# Cosets, Lagrange's theorem and the two Dauphiné states of quartz

**Conventions.** $G$ is a group with identity $e$, $H$ is a subgroup, and $|G|$ is the number of elements. The product $ab$ means "first $b$, then $a$". A left coset is $gH=\{gh: h\in H\}$, and the index $[G:H]$ is the number of distinct left cosets. $G$ is finite wherever elements are counted.

The running example is $G=622$, the point group of the high-symmetry form of quartz, with $z$ along the sixfold axis. Let $r$ be the rotation by $\pi/3$ about $z$ and $u$ the rotation by $\pi$ about $x$. Then $r^6=u^2=e$ and $uru=r^{-1}$, and the 12 elements are $r^k$ and $r^ku$ with $k=0,\dots,5$. The subgroup is $H=32=\{e,r^2,r^4,u,r^2u,r^4u\}$, the point group of the low-symmetry form, with $x$ along one of its twofold axes.

## Comments on the rearrangement theorem

**"Multiplying the group by $a$ gives the group again."** Define $L_a(g)=ag$. Closure puts $ag$ in $G$. The map $L_{a^{-1}}$ undoes $L_a$ from either side, since $a^{-1}(ag)=g$ and $a(a^{-1}g)=g$. A map with a two-sided inverse is a bijection, so $L_a$ permutes $G$. Finiteness has not been used. For finite $G$ and any function $f$ on $G$ it follows that
$$\sum_{g\in G} f(ag)=\sum_{g\in G} f(g).$$

**"No element stays in place."** If $ag=g$, multiplication by $g^{-1}$ from the right gives $a=e$. For $a\neq e$ the permutation $L_a$ therefore has no fixed point.

**"The same holds inside $H$."** A subgroup is a group, so $hH=H$ for each $h\in H$. The element $h$ must belong to $H$: if $g\notin H$, then $gH$ contains $g=ge$ and differs from $H$.

## First derivation: sorting the elements

**"Two cosets are equal or disjoint."** Suppose $gH$ and $g'H$ share an element $x=gh=g'h'$. Then
$$xH=g(hH)=gH,\qquad xH=g'(h'H)=g'H,$$
by the rearrangement theorem in $H$. Hence $gH=g'H$. One shared element forces complete agreement.

**"The cosets cover $G$."** Each $g$ lies in $gH$, because $e\in H$.

**"They have equal size."** The map $h\mapsto gh$ from $H$ to $gH$ reaches every element of $gH$ by definition. It is one-to-one, since $gh=gh'$ gives $h=h'$ after multiplication by $g^{-1}$. So $|gH|=|H|$.

**"Now count."** $G$ is a disjoint union of $[G:H]$ sets with $|H|$ elements each:
$$|G|=[G:H]\,|H|.$$
This is Lagrange's theorem.

## Second derivation: the trace of a projector

This route replaces the sorting argument by linear algebra. Disjointness comes out of an idempotent matrix, and the count comes out of its trace.

**"Set up the space."** Take a real vector space with one basis vector $\mathbf e_g$ for each $g\in G$. For $h\in H$ let
$$R(h)\,\mathbf e_g=\mathbf e_{gh^{-1}},\qquad P=\frac1{|H|}\sum_{h\in H}R(h).$$
The inverse makes the order of factors come out right:
$$R(k)R(h)\,\mathbf e_g=\mathbf e_{gh^{-1}k^{-1}}=\mathbf e_{g(kh)^{-1}}=R(kh)\,\mathbf e_g.$$

**"$P$ is a projector."** For $k\in H$, the rearrangement theorem in $H$ gives
$$R(k)P=\frac1{|H|}\sum_{h\in H}R(kh)=P.$$
Averaging over $k$ yields $P^2=P$.

**"Read off its entries."** As $h$ runs through $H$, so does $h^{-1}$, and the products $gh^{-1}$ are distinct. The coefficient of $\mathbf e_x$ in $P\mathbf e_g$ is therefore
$$P_{xg}=\begin{cases}1/|H|,& x\in gH,\\ 0,& x\notin gH.\end{cases}$$
Each column has $|H|$ nonzero entries, so $|gH|=|H|$. The matrix is symmetric, because $x=gh$ is equivalent to $g=xh^{-1}$.

**"Idempotence separates the cosets."** Write $P=P^2$ in components and use the symmetry:
$$P_{gg'}=\sum_{x\in G}P_{xg}P_{xg'}=\frac{|gH\cap g'H|}{|H|^2}.$$
The left side is $0$ or $1/|H|$, so the intersection has $0$ or $|H|$ elements. Both cosets have $|H|$ elements. They are thus disjoint or equal.

**"The trace counts them."** Since $g\in gH$, every diagonal entry is $1/|H|$, and
$$\operatorname{tr}P=\frac{|G|}{|H|}.$$
A projector acts as 1 on its image and as 0 on its kernel, and these two subspaces together span the space. Its trace is therefore its rank. The image is spanned by the columns, and the column of $g$ is $1/|H|$ times the indicator vector of $gH$. Indicator vectors of distinct cosets are nonzero and have no common nonzero component, so they are linearly independent. The rank is $[G:H]$, and $|G|/|H|=[G:H]$ follows.

For $622$ and $32$, $P$ is a 12 by 12 matrix with diagonal entries $1/6$. Its trace is 2.

## What each route assumes

**Shared premises.** Both use the group axioms for $G$ and the fact that $H$ is a subgroup. Both use the rearrangement theorem in $H$ and cancellation in $G$.

**First route.** The partition into cosets and the bijection $H\to gH$ need no finiteness. Finiteness of $G$ enters when the elements are counted. No numbers other than counts appear.

**Second route.** $H$ must be finite for the average to be defined by a finite sum, and $G$ must be finite for the trace taken here. The scalars are real, so division by $|H|$ is allowed and a trace equal to a rank is an ordinary integer. The route also uses the theorem that the trace of a projector equals its rank.

## Comments on the corollaries

**"The order of an element divides $|G|$."** In a finite group two powers of $g$ must coincide, so some positive power equals $e$. Let $n$ be the smallest such exponent. The elements $e,g,\dots,g^{n-1}$ are distinct, since $g^i=g^j$ with $0\le i<j<n$ would give $g^{j-i}=e$ with $0<j-i<n$. They form a subgroup with $n$ elements. Lagrange's theorem gives $n\mid|G|$, and hence $g^{|G|}=e$.

**"A group of prime order is cyclic."** If $|G|=p$ is prime and $g\ne e$, the order of $g$ divides $p$ and exceeds 1. It equals $p$, so the powers of $g$ exhaust $G$.

**"Does each divisor belong to a subgroup?"** No. The rotation group $23$ of the tetrahedron has 12 elements, of which 8 are threefold rotations. Suppose it had a subgroup $K$ of order 6, hence of index 2. For $g\notin K$ the two cosets are $K$ and $gK$. If $g^2$ lay in $gK$, then $g$ would lie in $K$, so $g^2\in K$. For $g\in K$ closure gives the same. Thus $K$ contains all squares. Each threefold rotation is a square, $c=c^4=(c^2)^2$, so $K$ would have at least 8 elements, a contradiction.

**"Left or right?"** Inversion sends $gH$ to $Hg^{-1}$, so there are equally many left and right cosets. The sets themselves can differ. For $K=\{e,u\}$ in $622$,
$$rK=\{r,ru\},\qquad Kr=\{r,ur\}=\{r,r^{-1}u\}.$$

## Comments on quartz: from 622 to 32

**"The index counts orientation states."** Let $s$ be one orientation of the low-symmetry structure, with translations disregarded. Let $H$ contain all elements of $G$ that leave $s$ unchanged. Then
$$gs=g's\iff g^{-1}g'\in H\iff gH=g'H.$$
States obtained from $s$ by $G$ correspond one to one to left cosets, and their number is $[G:H]$. For $622\to32$ it is $12/6=2$: these are the Dauphiné twin states.

**"Which operation is the twin operation?"** The second coset is
$$r^3H=\{r,r^3,r^5,ru,r^3u,r^5u\}.$$
Each of its 6 elements carries $s$ to the same second state. The rotation $r^3$ by $\pi$ about $z$ is one representative. Another is $ru$, a twofold rotation about the in-plane axis at angle $\pi/6$ from $x$.

**"Two states, so two symmetry groups?"** The group that fixes $gs$ is $gHg^{-1}$. At index 2 the left coset and the right coset other than $H$ both consist of the elements outside $H$. Hence $gH=Hg$ and $gHg^{-1}=H$. The two states have the same point group with the same axes, so the number of states is not the number of conjugate subgroups.

**"Which properties tell the states apart?"** Let a property turn with the crystal, and let $K$ be the subgroup of $G$ that leaves its value in state $s$ unchanged. Then $K$ contains $H$. By Lagrange's theorem $|K|$ is a multiple of 6 and divides 12, so $K=H$ or $K=G$. The property takes two values or one.

**"An elastic example."** Use Voigt strains $e_1,\dots,e_6$ with $e_4=2\varepsilon_{yz}$, $e_5=2\varepsilon_{xz}$, $e_6=2\varepsilon_{xy}$, and set
$$A=e_1-e_2+ie_6,\qquad B=e_5+ie_4.$$
A rotation by $\theta$ about $z$ multiplies $A$ by $e^{2i\theta}$ and $B$ by $e^{i\theta}$. It leaves $e_3$ and $e_1+e_2$ unchanged. With $\theta=2\pi/3$, the quadratic terms in $A$ and $B$ that survive are $|A|^2$, $|B|^2$ and the two parts of $AB$. The rotation $u$ maps $AB$ to $-(AB)^*$, which removes the real part. The strain energy density is therefore
$$\begin{aligned}w={}&\tfrac14(C_{11}+C_{12})(e_1+e_2)^2+C_{13}(e_1+e_2)e_3+\tfrac12C_{33}e_3^2\\&+\tfrac12C_{66}|A|^2+\tfrac12C_{44}|B|^2+C_{14}\operatorname{Im}(AB),\end{aligned}$$
with $C_{66}=(C_{11}-C_{12})/2$ and $\operatorname{Im}(AB)=(e_1-e_2)e_4+e_5e_6$.

The twin operation $r^3$ has $\theta=\pi$ and multiplies $AB$ by $e^{3i\pi}=-1$. In fixed axes $C_{14}$ changes sign between the states, while the other constants in $w$ keep their values.

**"How far apart can the two values be?"** Assume that $w$ is positive for every nonzero strain. With $e_5$ and $e_6$ alone, this requires
$$C_{14}^2<C_{44}C_{66}.$$
Compiled values for quartz at 298 K (Xie 2023) are $C_{11}=$ 86.79 GPa, $C_{12}=$ 6.986 GPa and $C_{44}=$ 58.32 GPa. They give $C_{66}=$ 39.9 GPa and $\sqrt{C_{44}C_{66}}=$ 48.2 GPa as the upper bound on $|C_{14}|$. The difference $2|C_{14}|$ between the twin states is bounded by twice this, 96.5 GPa.

The curve is positive only between the two marked values $C_{14}=\pm\sqrt{C_{44}C_{66}}$, and its mirror symmetry gives both twin states the same value. It shows the smaller eigenvalue of the stiffness matrix for $e_5$ and $e_6$, with diagonal entries $C_{44}$ and $C_{66}$ and off-diagonal entry $C_{14}$. Here $C_{14}$ is varied, while $C_{44}=$ 58.32 GPa and $C_{66}=$ 39.9 GPa are held fixed.

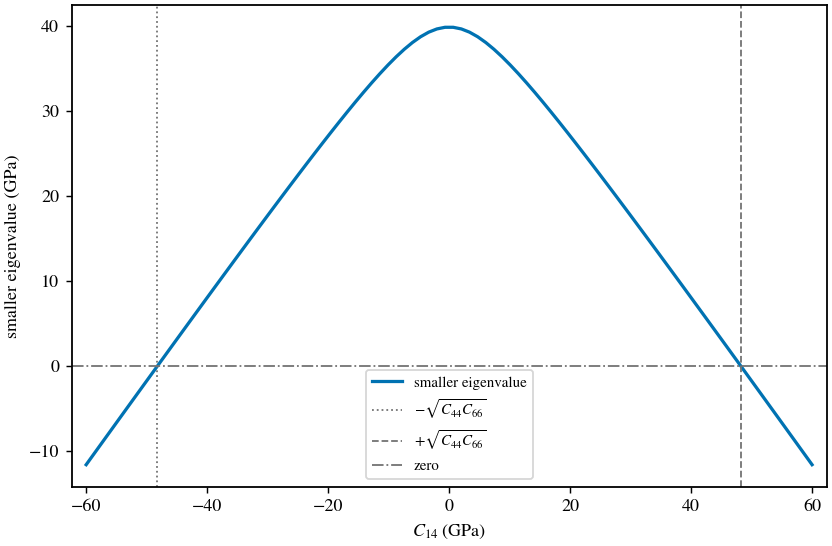

